# Steady film thickness under partial abrasion: comments in the margin

**The statement.** A film on copper has thickness $h$. Between abrasive contacts it grows as

$$\frac{dh}{dt}=a\,e^{-h/b},\qquad a>0,\ b>0.$$

Contacts come at equal spacing $T$, and each takes off a thickness $d>0$. If $d\le b\ln(1+aT/b)$, the thickness just after a contact settles to

$$h_*=b\,\ln\!\left[\frac{aT/b}{e^{d/b}-1}\right].$$

If $d>b\ln(1+aT/b)$, then after a finite number of contacts every further contact bares the metal.

**At "thickness just after a contact".** A contact is taken as instantaneous, so $h$ has two values at that moment. Let $h_n$ be the value just after contact $n$, with $h_0\ge 0$ the value at the start of the first interval. The value just before contact $n+1$ is $h_n$ plus the growth during $T$. The steady value before a contact is therefore $h_*+d$, and a thickness quoted without its moment is uncertain by as much as $d$.

**At "takes off a thickness $d$".** A contact cannot remove more film than there is. The full rule is: thickness after $=\max(0,\ \text{thickness before}-d)$. Each derivation has to show when the zero in this rule comes into play, since that is where the condition on $d$ arises.

**At "$a$" and "$b$".** Setting $h=0$ in the growth law shows that $a$ is the growth rate on bare metal. Raising $h$ by $b$ divides the rate by $e$. Hence $aT/b$ and $d/b$ are pure numbers, as the logarithm and the exponential require.

## First derivation: follow every contact

**At "grows": why the law is called logarithmic.** Put $u=e^{h/b}$. By the chain rule,

$$\frac{du}{dt}=\frac{1}{b}\,e^{h/b}\,\frac{dh}{dt}=\frac{1}{b}\,e^{h/b}\,a\,e^{-h/b}=\frac{a}{b}.$$

The variable $u$ grows at a constant rate. A film that starts an interval at $h_n$ has, after a time $t$,

$$h(t)=b\ln\!\left(e^{h_n/b}+\frac{at}{b}\right).$$

From bare metal, $h_n=0$, this is $b\ln(1+at/b)$. The quantity on the right of the condition is thus the film grown on bare metal in one interval.

**At "each takes off": what a contact does to $u$.** Subtracting $d$ from $h$ multiplies $u$ by

$$q=e^{-d/b},\qquad 0<q<1.$$

With $s=aT/b$, one interval followed by one contact gives

$$u_{n+1}=q\,(u_n+s),$$

as long as the right side is at least 1, which is the value of $u$ on bare metal. Growth adds and abrasion multiplies, so the recurrence is linear in $u$ although it is not linear in $h$.

**At "settles": the sum behind the word.** Apply the recurrence repeatedly:

$$u_1=qu_0+qs,\qquad u_2=q^2u_0+(q+q^2)s,$$

and, by induction,

$$u_n=q^n u_0+s\sum_{k=1}^{n}q^k=q^n u_0+s\,\frac{q(1-q^n)}{1-q}.$$

The induction step is direct: multiplying $u_n+s$ by $q$ raises each power by one and supplies the new term $qs$. Each past interval contributes the same $s$, reduced by one factor $q$ for every contact that has followed it.

Since $q^n\to0$, the sequence tends to

$$u_*=\frac{sq}{1-q}=\frac{s}{e^{d/b}-1}.$$

Taking $h_*=b\ln u_*$ gives the stated thickness. The approach follows from the same line:

$$u_n-u_*=q^n(u_0-u_*).$$

The distance from the steady state, measured in $u$, shrinks by the factor $e^{-d/b}$ at each contact. This factor contains neither $a$ nor $T$.

**At "if $d\le b\ln(1+aT/b)$": the recurrence must stay on the film.** Write the solution as a weighted mean,

$$u_n=(1-q^n)\,u_*+q^n u_0.$$

The start satisfies $u_0\ge1$. If also $u_*\ge1$, every $u_n$ is a mean of two numbers that are at least 1, so it is at least 1 itself. The recurrence then holds at every contact and the limit is justified. The requirement $u_*\ge1$ reads

$$\frac{aT}{b}\ge e^{d/b}-1\quad\Longleftrightarrow\quad d\le b\ln\!\left(1+\frac{aT}{b}\right).$$

With equality $u_*=1$ and $h_*=0$: the steady contact removes precisely the film grown since the last one. With strict inequality a film remains after each contact in the steady state.

**At "every further contact bares the metal".** Now let $u_*<1$. The weighted mean tends to a number below 1, so it reaches 1 or less at some finite $n$. The first such $n$ is the smallest positive integer with

$$n\ \ge\ \frac{b}{d}\,\ln\frac{u_0-u_*}{1-u_*}.$$

At that contact the metal is bare and $u$ is reset to 1. The next interval and contact would give $q(1+s)$. But $u_*<1$ means $s<1/q-1$, hence $q(1+s)<1$, and the metal is bared again. The same step repeats at each later contact. A thick initial film can therefore hide the baring regime for some contacts, but not permanently.

## Second derivation: time the regrowth

**At "settles": balance one cycle.** This route uses neither $h(t)$ nor the recurrence. It asks how long a film of thickness $h$ needs to grow by $d$. The time spent in growing from $x$ to $x+dx$ is $dx$ divided by the rate at $x$, so

$$\tau(h)=\int_h^{h+d}\frac{dx}{a\,e^{-x/b}}=\frac{b}{a}\,e^{h/b}\left(e^{d/b}-1\right).$$

In a steady cycle the film regains in the time $T$ what the contact took. Hence

$$\tau(h_*)=T\quad\Longrightarrow\quad e^{h_*/b}=\frac{aT/b}{e^{d/b}-1},$$

and the logarithm gives the stated $h_*$.

**At "the thickness": there is one such value.** The function $\tau$ is continuous, increases strictly with $h$ and grows without bound. The equation $\tau(h)=T$ has a solution with $h\ge0$ if and only if $\tau(0)\le T$, and then it has just one. Writing out $\tau(0)$,

$$\frac{b}{a}\left(e^{d/b}-1\right)\le T\quad\Longleftrightarrow\quad d\le b\ln\!\left(1+\frac{aT}{b}\right).$$

The condition now has a second reading: the interval must be at least as long as bare metal needs to grow a film of thickness $d$.

**At "settles" once more: a balance is not yet an approach.** The equation $\tau(h_*)=T$ shows that a film at $h_*$ returns to $h_*$. That other films move towards it needs a separate argument, in three steps.

1. *Direction.* Suppose $h_n>h_*$. Then $\tau(h_n)>T$, so the film has not regained $d$ when the next contact comes, and $h_{n+1}<h_n$. Suppose instead $h_n<h_*$. Then $\tau(h_n)<T$, the film gains more than $d$, and $h_{n+1}>h_n$.
2. *No overshoot.* The growth rate is a smooth function of $h$ alone, so two films that start an interval at different thicknesses keep their order. A film that starts above $h_*$ arrives at the contact above $h_*+d$ and leaves it above $h_*$. A film that starts below $h_*$ leaves the contact below $h_*$.
3. *Limit.* The sequence $h_n$ is monotone and bounded by $h_*$, so it has a limit $L$. The thickness after a cycle depends continuously on the thickness before it, so a film at $L$ returns to $L$. That means $\tau(L)=T$, and uniqueness gives $L=h_*$.

In both cases the thickness before the contact exceeds $d$, so the zero in the removal rule is not called upon. A film that starts at $h_*$ stays there by the balance itself.

**At "a finite number of contacts": a bound.** If $\tau(0)>T$, then $\tau(h)>T$ for every $h\ge0$, and each interval yields less than $d$. Let $g_0$ be the growth from bare metal in one interval. It obeys

$$T=\int_0^{g_0}\frac{dx}{a\,e^{-x/b}}=\frac{b}{a}\left(e^{g_0/b}-1\right),\qquad g_0=b\ln\!\left(1+\frac{aT}{b}\right)<d.$$

A film that starts thicker stays thicker and grows more slowly at each moment, so it gains at most $g_0$. Until the metal is bared, each cycle therefore costs the film at least $d-g_0$. The metal is bare at the latest at contact number $h_0/(d-g_0)$, rounded up to a positive integer. From then on each interval grows $g_0$, and each contact removes all of it.

## What each route assumes

**Common to both.** The contacts are instantaneous, equally spaced and equal in strength. The thickness $h$ is a continuous variable at one place on the surface. The growth rate depends on the present $h$ alone, with the same $a$ and $b$ after each contact; the film keeps no memory of having been abraded. Between contacts there is no loss by dissolution. The removal is $d$ whatever the thickness, unless less than $d$ is present.

**The first route** uses the exponential form of the growth law from its opening line, because that form makes $u$ grow at a constant rate. In return it gives the thickness after every contact, not just the limit. Equal spacing and equal strength enter when the terms are summed as a geometric series. With intervals $T_n$ and removals $d_n$ that vary, the step becomes

$$u_{n+1}=e^{-d_n/b}\left(u_n+\frac{aT_n}{b}\right),$$

which is still linear as long as the film survives.

**The second route** uses the exponential form when it evaluates the integral. For another rate $r(h)$ the steady condition is

$$\int_{h_*}^{h_*+d}\frac{dx}{r(x)}=T.$$

The arguments for uniqueness and approach carry over if $r$ is positive, smooth and strictly decreasing, and if this equation has a solution $h_*\ge0$. Uniqueness follows because the left side has the derivative $1/r(h_*+d)-1/r(h_*)>0$. The route needs equal cycles from the start, since without them there is no cycle to balance. It yields the direction of approach but not its rate.

## Comments on a silica slurry with strong contacts

**At "$d$": the numbers of a model.** Let each contact in a silica slurry remove $d=1$ nm. For the film take the assumed values $a=40$ nm/s and $b=0.8$ nm. The contacts are strong in the sense that $d>b$: one contact multiplies $u$ by $q=0.287$. All results below belong to this model.

The shortest spacing at which a film can persist is

$$T_c=\frac{b}{a}\left(e^{d/b}-1\right),$$

which is 0.0498 s here. Take two assumed spacings, one on each side of it.

**Spacing above $T_c$.** For $T=0.2$ s, bare metal would grow 1.92 nm in one interval, which exceeds $d$. The film persists, with $h_*=1.11$ nm after a contact and 2.11 nm before it. The table gives $h_n$ from the first derivation for two starts, bare metal and an assumed initial film.

| Contact $n$ | $h_n$ from bare metal (nm) | $h_n$ from a thick film (nm) |
|---|---|---|
| 0 | 0 | 3 |
| 1 | 0.918 | 2.17 |
| 2 | 1.06 | 1.58 |
| 3 | 1.10 | 1.27 |
| 4 | 1.11 | 1.16 |

One column rises and the other falls, and neither crosses $h_*$, as the second derivation requires.

**Spacing below $T_c$.** For $T=0.02$ s, bare metal grows 0.555 nm in one interval, less than $d$. The formula for $h_*$ would return a negative thickness, which signals that the contacts bare the metal. Starting from the same film of 3 nm, the first derivation puts the first baring at contact number 4. The bound of the second derivation is contact number 7, which is consistent with it.

The requirement $u_*\ge1$ from the first derivation appears here as a threshold in the spacing: the long-run thickness just before and just after a contact is plotted against $T$, with $d=1$ nm, $a=40$ nm/s and $b=0.8$ nm held fixed. Below $T_c$ each contact leaves bare metal, and the thickness before it is what one interval grows from there. Above $T_c$ a film remains after the contact, and the two curves rise together, a distance $d$ apart.

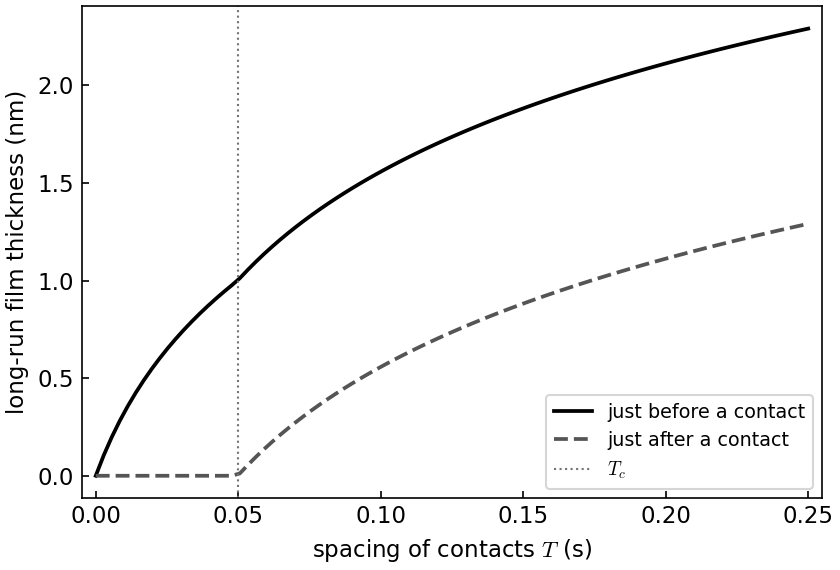

**At "balance": why not equate average rates?** A tempting shortcut spreads the removal evenly over time and sets $a\,e^{-h/b}=d/T$. This gives

$$h_c=b\ln\frac{aT}{d}.$$

It is the thickness at which the momentary growth rate equals its average over a steady cycle, since the growth per cycle is $d$. It is not the thickness after a contact. To place it, add $d/2$ to $h_*$ and use $e^{d/b}-1=2e^{d/(2b)}\sinh[d/(2b)]$:

$$h_*+\frac d2=b\ln\!\left[\frac{aT}{2b\,\sinh\!\big(d/(2b)\big)}\right].$$

Because $\sinh y>y$ for $y>0$, the value $h_c$ lies above the midpoint of the steady cycle. It lies below $h_*+d$, because

$$h_c-(h_*+d)=b\ln\!\left[\frac{1-e^{-d/b}}{d/b}\right]<0.$$

For the longer spacing $h_c=1.66$ nm, against $h_*=1.11$ nm. As $d/b\to0$ at fixed $aT/d$ and $b$, the ratio $b(e^{d/b}-1)/d$ tends to 1, and $h_*$ and $h_c$ coincide in the limit.

**At "film removed": what the steady state says about rate.** In the long run each contact removes the smaller of $d$ and $b\ln(1+aT/b)$. The mean rate of film removal, counted as film thickness and not as copper thickness, is

$$\frac{d}{T}\quad(T\ge T_c),\qquad \frac{b}{T}\ln\!\left(1+\frac{aT}{b}\right)\quad(T\le T_c).$$

Where the film persists, $a$ and $b$ drop out of the rate. Faster growth then makes the film thicker until the growth per interval is again $d$. Where the metal is bared, $d$ drops out: a stronger contact finds no more film to take. The two expressions agree at $T_c$, and the second tends to $a$ as $T\to0$. In the model the rates are 5 nm/s at the longer spacing and 27.7 nm/s at the shorter one.